\section*{Elastic constants of fcc and bcc lattices from Born--von K\'arm\'an force constants}

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The crystal is a monatomic cubic Bravais lattice, with atomic mass $M$, cube edge $a$ and volume per atom $v$. It is in equilibrium and free of stress.
\item Forces are linear in the displacements $\mathbf u$ and reach a finite number of neighbour shells.
\item $K_{ij}(\mathbf R)$ is the $i$-component of the force on the atom at the origin per unit $j$-displacement of the atom at $\mathbf R=(X,Y,Z)$. With this sign a stretched spring has a positive constant.
\item $n\mathrm{XX}$, $n\mathrm{XY}$, \dots\ denote the components $K_{xx}$, $K_{xy}$, \dots\ for one representative atom of shell $n$:
\begin{itemize}
\item fcc, shell 1: $\tfrac a2(1,1,0)$;
\item bcc, shell 1: $\tfrac a2(1,1,1)$; shell 2: $a(1,0,0)$.
\end{itemize}
\item The elastic constants are those of the continuum whose long plane waves feel the same force per volume as those of the lattice.
\end{enumerate}

\subsection*{2. Lattice side}

A uniform displacement produces no force. This fixes the self-term, so the force depends on relative displacements:
\begin{equation}
M\ddot u_i(\mathbf 0)=\sum_{\mathbf R\neq 0}\sum_j K_{ij}(\mathbf R)\,[u_j(\mathbf R)-u_j(\mathbf 0)].
\label{eq:motion}
\end{equation}

The $K_{ij}$ are negative second derivatives of the potential energy. Exchanging the order of differentiation and translating the lattice gives $K_{ij}(\mathbf R)=K_{ji}(-\mathbf R)$. Inversion symmetry gives $K_{ij}(\mathbf R)=K_{ij}(-\mathbf R)$. Hence each $K(\mathbf R)$ is a symmetric matrix and is even in $\mathbf R$.

Insert $\mathbf u(\mathbf R,t)=\mathbf e\,e^{i(\mathbf q\cdot\mathbf R-\omega t)}$. The sine terms cancel between $\mathbf R$ and $-\mathbf R$:
\begin{equation}
M\omega^2\mathbf e=D(\mathbf q)\,\mathbf e,\qquad
D(\mathbf q)=\sum_{\mathbf R\neq 0}K(\mathbf R)\,[1-\cos(\mathbf q\cdot\mathbf R)].
\label{eq:dyn}
\end{equation}

The sum is finite, so it may be expanded term by term with $1-\cos\theta=\theta^2/2+O(\theta^4)$:
\begin{equation}
D_{ij}(\mathbf q)=\frac12\sum_{\mathbf R}K_{ij}(\mathbf R)\,(\mathbf q\cdot\mathbf R)^2+O(q^4).
\label{eq:long}
\end{equation}

\subsection*{3. Continuum side}

With the tensor strain $\varepsilon_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i)$, a cubic crystal obeys
\begin{equation}
\sigma_{xx}=C_{11}\varepsilon_{xx}+C_{12}(\varepsilon_{yy}+\varepsilon_{zz}),\qquad
\sigma_{xy}=2C_{44}\varepsilon_{xy},
\end{equation}
and the cyclic relations. The $x$-component of $\rho\ddot u_i=\sum_j\partial_j\sigma_{ij}$ is
\begin{equation}
\begin{aligned}
\rho\ddot u_x={}&C_{11}\partial_x^2u_x+C_{44}(\partial_y^2+\partial_z^2)u_x\\
&+(C_{12}+C_{44})\,\partial_x(\partial_yu_y+\partial_zu_z).
\end{aligned}
\end{equation}

For a plane wave this becomes $\rho\omega^2\mathbf e=\Gamma(\mathbf q)\mathbf e$ with
\begin{equation}
\begin{aligned}
\Gamma_{xx}&=C_{11}q_x^2+C_{44}(q_y^2+q_z^2),\\
\Gamma_{xy}&=(C_{12}+C_{44})\,q_xq_y,
\end{aligned}
\label{eq:christoffel}
\end{equation}
and the remaining entries follow by permuting the axes.

\subsection*{4. Matching}

The force per volume is the force per atom divided by $v$, and $\rho=M/v$. Premise 5, applied to every polarization, equates the matrices to order $q^2$:
\begin{equation}
\Gamma_{ij}(\mathbf q)=\frac1{2v}\sum_{\mathbf R}K_{ij}(\mathbf R)\,(\mathbf q\cdot\mathbf R)^2 .
\label{eq:match}
\end{equation}

Expand the square:
\begin{equation}
\begin{aligned}
(\mathbf q\cdot\mathbf R)^2={}&X^2q_x^2+Y^2q_y^2+Z^2q_z^2\\
&+2XYq_xq_y+2YZq_yq_z+2ZXq_zq_x .
\end{aligned}
\end{equation}

A symmetry operation $S$ of the cube carries $K(\mathbf R)$ into $K(S\mathbf R)=S\,K(\mathbf R)\,S^{T}$. Two consequences follow.
\begin{itemize}
\item A mirror that reverses one axis changes the sign of each component carrying that axis index an odd number of times. So $\sum K_{xx}XY$, $\sum K_{xy}X^2$, $\sum K_{xy}XZ$ and the other sums with an odd count of some axis index vanish.
\item The exchange $y\leftrightarrow z$ gives $\sum K_{xx}Y^2=\sum K_{xx}Z^2$.
\end{itemize}

The surviving terms have the form of (\ref{eq:christoffel}). Comparing coefficients of $q_x^2$ and $q_y^2$ in $\Gamma_{xx}$, and of $q_xq_y$ in $\Gamma_{xy}$:
\begin{equation}
\begin{aligned}
C_{11}&=\frac1{2v}\sum_{\mathbf R}K_{xx}X^2,\\
C_{44}&=\frac1{2v}\sum_{\mathbf R}K_{xx}Y^2,\\
C_{12}+C_{44}&=\frac1v\sum_{\mathbf R}K_{xy}XY .
\end{aligned}
\label{eq:general}
\end{equation}

These sums hold for any finite number of shells under the premises of Section 1.

\subsection*{5. fcc, first neighbours}

\textbf{Form of $K$.} The mirror $z\to-z$ leaves the bond $\tfrac a2(1,1,0)$ in place, so $K_{xz}=K_{yz}=0$. The exchange $x\leftrightarrow y$ also leaves it in place, so $K_{xx}=K_{yy}$:
\begin{equation}
K\!\left(\tfrac a2(1,1,0)\right)=
\begin{pmatrix}1\mathrm{XX}&1\mathrm{XY}&0\\1\mathrm{XY}&1\mathrm{XX}&0\\0&0&1\mathrm{ZZ}\end{pmatrix}.
\end{equation}

The other eleven matrices follow from $K(S\mathbf R)=SKS^T$. With $s$ the sign of $XY$, the entries needed are:

\begin{center}
\begin{tabular}{lcccccc}
vectors & number & $X^2$ & $Y^2$ & $XY$ & $K_{xx}$ & $K_{xy}$\\
\hline
$\tfrac a2(\pm1,\pm1,0)$ & 4 & $a^2/4$ & $a^2/4$ & $s\,a^2/4$ & $1\mathrm{XX}$ & $s\,1\mathrm{XY}$\\
$\tfrac a2(\pm1,0,\pm1)$ & 4 & $a^2/4$ & 0 & 0 & $1\mathrm{XX}$ & 0\\
$\tfrac a2(0,\pm1,\pm1)$ & 4 & 0 & $a^2/4$ & 0 & $1\mathrm{ZZ}$ & 0
\end{tabular}
\end{center}

\textbf{Sums.} Since $s^2=1$,
\begin{equation}
\begin{aligned}
\sum K_{xx}X^2&=8\cdot\tfrac{a^2}4\,1\mathrm{XX}=2a^2\,(1\mathrm{XX}),\\
\sum K_{xx}Y^2&=4\cdot\tfrac{a^2}4\,(1\mathrm{XX}+1\mathrm{ZZ})=a^2(1\mathrm{XX}+1\mathrm{ZZ}),\\
\sum K_{xy}XY&=4\cdot\tfrac{a^2}4\,1\mathrm{XY}=a^2\,(1\mathrm{XY}).
\end{aligned}
\end{equation}

The cube holds four atoms, so $v=a^3/4$. Then (\ref{eq:general}) gives
\begin{equation}
\boxed{\;
\begin{aligned}
aC_{11}&=4\,(1\mathrm{XX}),\\
aC_{44}&=2\,(1\mathrm{XX}+1\mathrm{ZZ}),\\
a(C_{12}+C_{44})&=4\,(1\mathrm{XY}).
\end{aligned}}
\label{eq:fcc}
\end{equation}

\textbf{Central spring.} Let each bond be an untensioned spring of constant $\kappa$ along the unit vector $\mathbf n$. The force is $\kappa\mathbf n(\mathbf n\cdot\Delta\mathbf u)$, so $K_{ij}=\kappa n_in_j$. With $\mathbf n=(1,1,0)/\sqrt2$ one has $1\mathrm{XX}=1\mathrm{XY}=\kappa/2$ and $1\mathrm{ZZ}=0$. Hence $aC_{11}=2\kappa$, $aC_{44}=\kappa$ and $aC_{12}=2\kappa-\kappa=\kappa$:
\begin{equation}
C_{11}=2C_{12}=2C_{44}=\frac{2\kappa}a .
\label{eq:central}
\end{equation}

\subsection*{6. bcc, two shells}

\textbf{Form of $K$.} Permutations of the axes leave $\tfrac a2(1,1,1)$ in place. All diagonal entries therefore equal $1\mathrm{XX}$ and all off-diagonal entries equal $1\mathrm{XY}$. For $a(1,0,0)$ the mirrors $y\to-y$ and $z\to-z$ remove the off-diagonal entries, and $y\leftrightarrow z$ makes $K_{yy}=K_{zz}$:
\begin{equation}
K\bigl(a(1,0,0)\bigr)=\mathrm{diag}(2\mathrm{XX},\,2\mathrm{YY},\,2\mathrm{YY}).
\end{equation}

\begin{center}
\begin{tabular}{lcccccc}
vectors & number & $X^2$ & $Y^2$ & $XY$ & $K_{xx}$ & $K_{xy}$\\
\hline
$\tfrac a2(\pm1,\pm1,\pm1)$ & 8 & $a^2/4$ & $a^2/4$ & $s\,a^2/4$ & $1\mathrm{XX}$ & $s\,1\mathrm{XY}$\\
$a(\pm1,0,0)$ & 2 & $a^2$ & 0 & 0 & $2\mathrm{XX}$ & 0\\
$a(0,\pm1,0)$ & 2 & 0 & $a^2$ & 0 & $2\mathrm{YY}$ & 0\\
$a(0,0,\pm1)$ & 2 & 0 & 0 & 0 & $2\mathrm{YY}$ & 0
\end{tabular}
\end{center}

\textbf{Sums.}
\begin{equation}
\begin{aligned}
\sum K_{xx}X^2&=2a^2(1\mathrm{XX}+2\mathrm{XX}),\\
\sum K_{xx}Y^2&=2a^2(1\mathrm{XX}+2\mathrm{YY}),\\
\sum K_{xy}XY&=2a^2\,(1\mathrm{XY}).
\end{aligned}
\end{equation}

The cube holds two atoms, so $v=a^3/2$ and
\begin{equation}
\boxed{\;
\begin{aligned}
aC_{11}&=2\,(1\mathrm{XX}+2\mathrm{XX}),\\
aC_{44}&=2\,(1\mathrm{XX}+2\mathrm{YY}),\\
a(C_{12}+C_{44})&=4\,(1\mathrm{XY}).
\end{aligned}}
\label{eq:bcc}
\end{equation}
Here $2\mathrm{XX}$ and $2\mathrm{YY}$ are labels of shell 2, not products.

\textbf{Consequence.} Four force constants meet three elastic constants. Raising $1\mathrm{XX}$ by $\delta$ and lowering both $2\mathrm{XX}$ and $2\mathrm{YY}$ by $\delta$ leaves (\ref{eq:bcc}) unchanged. Elastic constants alone therefore do not fix the bcc set, whereas (\ref{eq:fcc}) can be solved for all three fcc constants.

\textbf{Central springs} $\kappa_1$, $\kappa_2$ in the two shells give $1\mathrm{XX}=1\mathrm{XY}=\kappa_1/3$, $2\mathrm{XX}=\kappa_2$ and $2\mathrm{YY}=0$. Then
\begin{equation}
C_{12}=C_{44}=\frac{2\kappa_1}{3a},\qquad C_{11}-C_{12}=\frac{2\kappa_2}a .
\end{equation}
For $\mathbf q\parallel[110]$ and $\mathbf e\parallel[1\bar10]$, (\ref{eq:christoffel}) gives $\rho\omega^2=(C_{11}-C_{12})q^2/2$. Without the second-shell spring this shear wave has no restoring force at order $q^2$.

\subsection*{7. Zone-boundary frequencies of the fcc model}

Neutron frequencies at finite $\mathbf q$ test the same three constants through (\ref{eq:dyn}).

\textbf{Point X}, $\mathbf q=\tfrac{2\pi}a(1,0,0)$. The eight neighbours with $X\neq0$ have $1-\cos(\mathbf q\cdot\mathbf R)=2$, the other four have 0. The off-diagonal entries cancel in pairs. With (\ref{eq:fcc}),
\begin{equation}
\begin{aligned}
M\omega_L^2&=16\,(1\mathrm{XX})=4aC_{11},\\
M\omega_T^2&=8\,(1\mathrm{XX}+1\mathrm{ZZ})=4aC_{44}.
\end{aligned}
\label{eq:X}
\end{equation}

\textbf{Point L}, $\mathbf q=\tfrac\pi a(1,1,1)$. The six neighbours $\pm\tfrac a2(1,1,0)$, $\pm\tfrac a2(1,0,1)$, $\pm\tfrac a2(0,1,1)$ have the factor 2, the others 0. Each diagonal entry of $D$ is $d=8(1\mathrm{XX})+4(1\mathrm{ZZ})$ and each off-diagonal entry is $\beta=4(1\mathrm{XY})$. Such a matrix has the eigenvalue $d+2\beta$ for $\mathbf e\parallel[111]$ and $d-\beta$ twice for $\mathbf e\perp[111]$:
\begin{equation}
\begin{aligned}
M\omega_L^2&=d+2\beta=a(C_{11}+2C_{12}+4C_{44}),\\
M\omega_T^2&=d-\beta=a(C_{11}-C_{12}+C_{44}).
\end{aligned}
\label{eq:L}
\end{equation}

\subsection*{8. Illustration: copper}

\textbf{Task.} Find the force constants that a fit of the first-neighbour model to neutron frequencies must return if it is to agree with the elastic constants of copper.

\textbf{Data.} Compiled room-temperature values listed by D. N. Blaschke: $C_{11}=168.3$~GPa, $C_{12}=121.2$~GPa, $C_{44}=75.7$~GPa. The cube edge is an assumed model parameter, $a=0.36$~nm. The atomic mass is $M=63.55$~amu.

\textbf{Central spring first.} Equation (\ref{eq:central}) requires $C_{12}/C_{44}=1$. The data give $1.60$, so no single spring constant $\kappa$ reproduces them.

\textbf{Three constants.} Solving (\ref{eq:fcc}):
\begin{equation}
\begin{aligned}
1\mathrm{XX}&=\tfrac a4C_{11}=15.1\ \mathrm{N/m},\\
1\mathrm{ZZ}&=\tfrac a4(2C_{44}-C_{11})=-1.52\ \mathrm{N/m},\\
1\mathrm{XY}&=\tfrac a4(C_{12}+C_{44})=17.7\ \mathrm{N/m}.
\end{aligned}
\end{equation}

The ratios do not contain the assumed $a$: $1\mathrm{ZZ}/1\mathrm{XX}=-0.100$ and $1\mathrm{XY}/1\mathrm{XX}=1.17$. A central spring would give 0 and 1.

\textbf{Frequencies.} With $\nu=\omega/2\pi$, (\ref{eq:X}) and (\ref{eq:L}) give for this model:

\begin{center}
\begin{tabular}{lcc}
point & $\nu_L$ (THz) & $\nu_T$ (THz)\\
\hline
X & 7.63 & 5.12\\
L & 7.85 & 3.26
\end{tabular}
\end{center}

Neutron frequencies that differ from these four values, beyond the uncertainties of the data, rule out the first-neighbour model with this $a$ and these elastic constants. Further shells then enter through the sums (\ref{eq:general}).

The lattice branches start along the continuum lines and flatten towards X, where the longitudinal frequency is 7.63 THz instead of the 12.0 THz of the continuum. The curves show (\ref{eq:dyn}) and (\ref{eq:christoffel}) for $\mathbf q\parallel[100]$, with the copper elastic constants, the force constants found from them and $a=0.36$ nm held fixed.

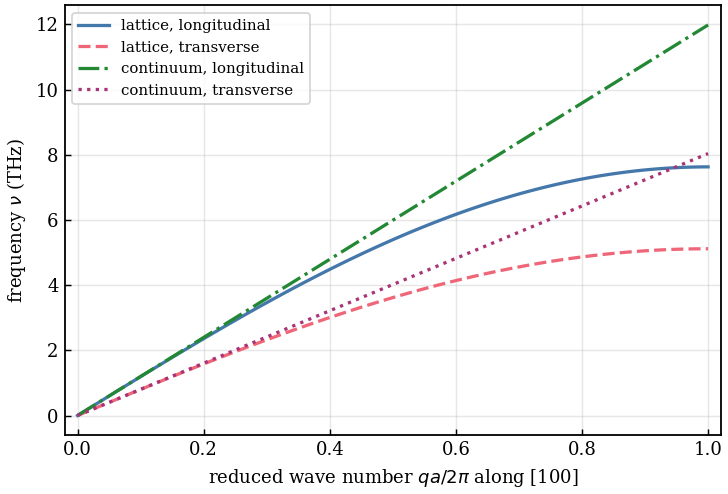

